Zero-flux carrier in a deposition boundary layer: limits and scaling

1. Premises and conventions

– Species: A = precursor, B = gaseous product, C = inert carrier.
– Surface reaction: one A consumed, ν B released. For Ni(CO)₄ → Ni(solid) + 4 CO in N₂: A = Ni(CO)₄, B = CO, C = N₂, ν = 4.
– Flat gas layer of thickness δ. Bulk edge (b) at z = 0, surface (s) at z = δ. Molar fluxes N count positive toward the surface.
– Steady state, one dimension, ideal continuum gas, uniform T and p, no thermal diffusion, no gas-phase reaction, surface at rest.
– c = p/(RT) is the total molar concentration, x a mole fraction, D_ij = D_ji a binary diffusivity.
– Fluxes: N_A = J > 0, N_B = −νJ, N_C = 0.

2. The carrier law

Stefan–Maxwell equations:
dx_i/dz = Σ_j (x_i N_j − x_j N_i)/(c D_ij), j ≠ i.

For i = C the terms with N_C drop out:
dx_C/dz = x_C (J/c)(1/D_CA − ν/D_CB).

The factor of x_C is constant across the layer. Integration from 0 to δ gives

Λ ≡ ln(x_C,b/x_C,s) = (Jδ/c)(ν/D_CB − 1/D_CA).

Reading of the signs:
– Incoming A drags C toward the surface and raises x_C,s.
– Outgoing B drags C away and lowers x_C,s.
– The two drags cancel at ν = D_CB/D_CA. Equal and opposite molar flows, ν = 1, leave a carrier gradient unless D_CB = D_CA.
– D_AB is absent from the law at given J. It enters when J itself is computed from the supply of A.

3. Dimensional analysis

Five dimensional quantities: J, δ, c, D_CA, D_CB. Three independent dimensions: amount, length, time. Hence two groups, plus the pure number ν:

Φ = Jδ/(c D_CA), r = D_CB/D_CA, ν.

The law becomes Λ = Φ(ν/r − 1). At given Φ, ν and r act through the single ratio u = ν/r.

4. Regimes at prescribed flux

Small |Λ|. Expand the exponential:
x_C,b − x_C,s = x_C,b (Λ − Λ²/2 + …).
The drop is linear in J and δ; the relative correction is −Λ/2.

Large positive Λ. x_C,s = x_C,b e^(−Λ): the carrier is expelled exponentially. The crossover is Λ = 1, or Φ = 1/(u − 1) for u > 1. Whether the supply of A permits it is settled in section 6.

Negative Λ. The carrier accumulates. Since x_C,s ≤ 1, the flux obeys Φ ≤ −ln(x_C,b)/(1 − u) for u < 1.

Small u (few product molecules, or B diffusing easily through C): Λ = −Φ(1 − u). Leading term −Φ, relative correction −u.

Large u: Λ = Φu(1 − 1/u). Leading term Φu = νJδ/(c D_CB), which no longer contains D_CA; relative correction −1/u.

Crossover at u = 1: the leading terms have equal size and opposite sign, so Λ changes sign there.

5. What sets r

Take rigid spheres in the first Chapman–Enskog approximation:
D_ij = [3/(8 n σ_ij²)] √(k_B T/(2π μ_ij)),
with n = p/(k_B T), σ_ij the mean of the two diameters and μ_ij the reduced mass.

Consequences:
– D ∝ T^(3/2)/p.
– cD ∝ T^(1/2), independent of p.
– At fixed J and δ: Λ ∝ Jδ T^(−1/2), independent of p.
– r depends on neither T nor p.

Now let B and C share one mass m and one diameter σ. Let A have mass M and diameter σ_A = sσ. Then D_AB = D_CA and
r = [(1 + s)/2]² √(2M/(M + m)).

Size of A:
– s ≪ 1: the first factor is (1/4)(1 + 2s + …).
– s ≫ 1: it is (s²/4)(1 + 2/s + …).
– Crossover at s = 1.

Mass of A:
– M ≪ m: the second factor is √(2M/m) (1 − M/(2m) + …).
– M ≫ m: it is √2 (1 − m/(2M) + …), so it saturates.
– Crossover at M = m.

6. The flux cannot be chosen freely

Write a = x_A,b and ζ = z/δ. With D_AB = D_CA, the A equation is
dx_A/dζ = −Φ(νx_A + x_B + x_C) = −Φ[1 + (ν − 1)x_A].

Separation of variables gives
Φ = ln{[1 + (ν − 1)a]/[1 + (ν − 1)x_A,s]}/(ν − 1).

The largest flux has x_A,s = 0:
Φ_lim = ln[1 + (ν − 1)a]/(ν − 1),
Λ_lim = (ν/r − 1) Φ_lim.

At ν = 1 the limit of the first formula is Φ_lim = a. Within this model Λ_lim depends on a, ν and r, and hence not on δ, p or T. The limiting flux itself is J_lim = c D_CA Φ_lim/δ ∝ T^(1/2)/δ.

Small a:
Φ_lim = a − (ν − 1)a²/2 + ….
For ν > 1 the outward flow of product reduces the flux below the dilute value. The crossover to logarithmic growth is at (ν − 1)a = 1.

Small ν, with L = −ln(1 − a):
Λ_lim = −L + ν[L/r + a/(1 − a) − L] + ….
At ν = 0 and with no B in the bulk, x_C,s = (1 − a)e^L = 1: the carrier fills the gas at the surface.

Large ν, with (ν − 1)a ≫ 1:
Λ_lim = (1/r)[1 + (1 − r)/(ν − 1)]{ln[(ν − 1)a] + 1/[(ν − 1)a] + …}.
At fixed a the growth with ν is logarithmic, whereas at fixed J it is linear: the product flow throttles the supply that feeds it.

Upper bound. Φ_lim rises with a, because its derivative is 1/[1 + (ν − 1)a] > 0. Since a < 1, for ν > r and ν > 1
Λ < (ν/r − 1) ln ν/(ν − 1).
Exponential expulsion of the carrier therefore requires this bound to exceed 1.

7. Surface kinetics and the second crossover

Assume an irreversible first-order surface rate J = k c x_A,s. Define Da = kδ/D_CA. Then Φ = Da x_A,s, which closes the relation of section 6.

Small Da (surface-limited). The A equation gives x_A,s = a − Φ[1 + (ν − 1)a] + …. Hence
Φ = a Da {1 − Da[1 + (ν − 1)a] + …}.

Large Da (transport-limited). Here x_A,s is small and Φ = Φ_lim − x_A,s + …. With x_A,s ≈ Φ_lim/Da,
Φ = Φ_lim(1 − 1/Da + …).

Crossover: equate the leading terms a Da and Φ_lim:
Da* = ln[1 + (ν − 1)a]/[(ν − 1)a].

Multiplying either expansion of Φ by (ν/r − 1) gives Λ. At fixed k, Da ∝ kδ p T^(−3/2). A thicker layer or a higher pressure thus moves the system toward transport limitation; a higher temperature at fixed k moves it back.

8. Numbers for the Ni(CO)₄/CO/N₂ model

Conditions: T = 450 K, p = 1000 Pa, a = 0.1, no CO in the bulk, so x_C,b = 0.900.

Masses: 170.73 amu for A and 28.01 amu for both B and C.

Assumed parameters: σ_A = 0.6 nm, σ = 0.37 nm for both CO and N₂, k = 0.2 m/s. The results below belong to this model.

Diffusivities:
D_CA = 15.6 cm²/s
D_CB = 35.1 cm²/s
r = 2.25

The carrier gradient would vanish at ν = 2.25. The reaction has ν = 4, which is larger, so Λ > 0 and N₂ is depleted at the surface.

Transport limit:
Φ_lim = 0.0875
Λ_lim = 0.0679
x_C,s = 0.841

For comparison, set ν = 1 in the same model, again at the transport limit. Then Λ_lim = −0.0556 and x_C,s = 0.951. The carrier is now enriched at the surface, although the total molar flux is zero.

Three layer thicknesses with the assumed k:

δ = 1 mm: Da = 0.128, Φ = 0.0110, Λ = 0.00856, x_C,s = 0.8923
δ = 10 mm: Da = 1.28, Φ = 0.0504, Λ = 0.0391, x_C,s = 0.8655
δ = 100 mm: Da = 12.8, Φ = 0.0812, Λ = 0.0630, x_C,s = 0.8450

At δ = 10 mm the precursor flux is J = 0.00210 mol/(m² s). The leading correction −Λ/2 lowers the linear estimate of the carrier drop by 2.0 %.

δ is varied in the plot of Λ, with T = 450 K, p = 1000 Pa, a = 0.1, ν = 4 and k = 0.2 m/s held fixed. The full result follows the surface-limited line in thin layers and levels off toward Λ_lim in thick ones. The two leading terms meet at δ = 6.81 mm, where the full result lies below both.

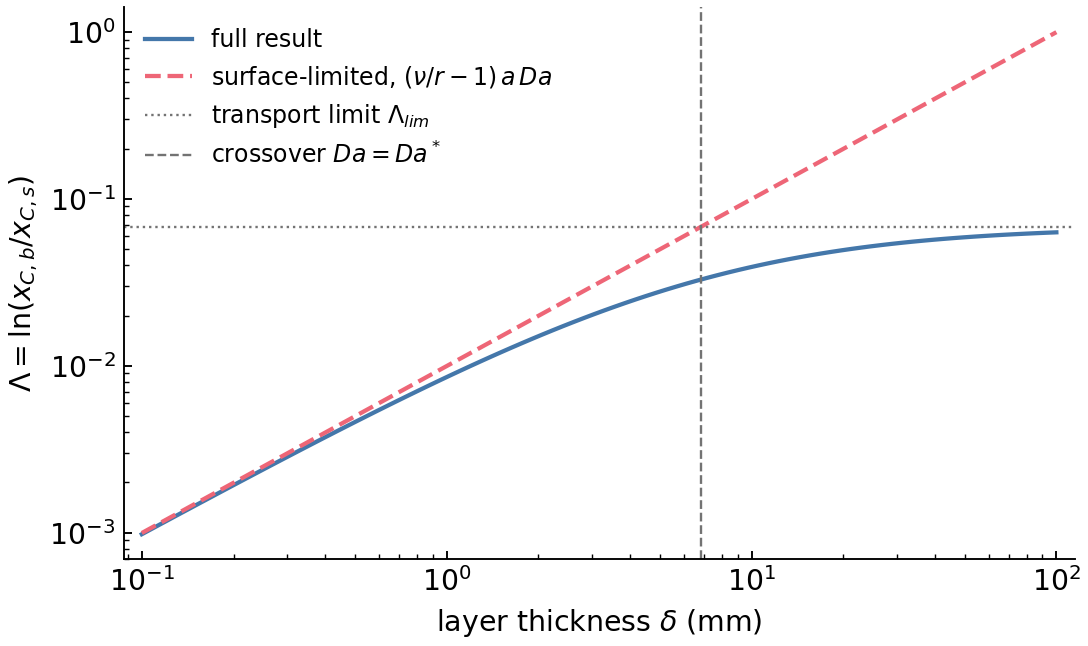

Crossovers:
– Kinetic: Da* = 0.875, reached at δ = 6.81 mm for the stated pressure, or at p = 681 Pa for δ = 10 mm.
– Dilution: (ν − 1)a = 1 at a = 0.333 for ν = 4, or at ν = 11 for the stated a. The chosen mixture lies on the dilute side.
– Expulsion: for ν = 4 the bound of section 6 is Λ < 0.359. It is below 1, so the crossover Λ = 1 is out of reach at every a and δ of this model.
– Sign: setting r = ν and solving for the diameter of A gives
σ_A* = σ{2[ν/√(2M/(M + m))]^(1/2) − 1} = 0.923 nm.
With the other inputs unchanged, depletion of N₂ persists for every σ_A below this value and turns into enrichment above it.

9. Summary of scalings

– Prescribed J: Λ = Φ(ν/r − 1), linear in J and δ, independent of p for rigid spheres.
– Surface-limited, dilute: Λ ≈ (ν/r − 1) a kδ/D_CA.
– Transport-limited, dilute: Λ ≈ (ν/r − 1) a, independent of k and δ.
– Sign in all three cases: set by ν against D_CB/D_CA.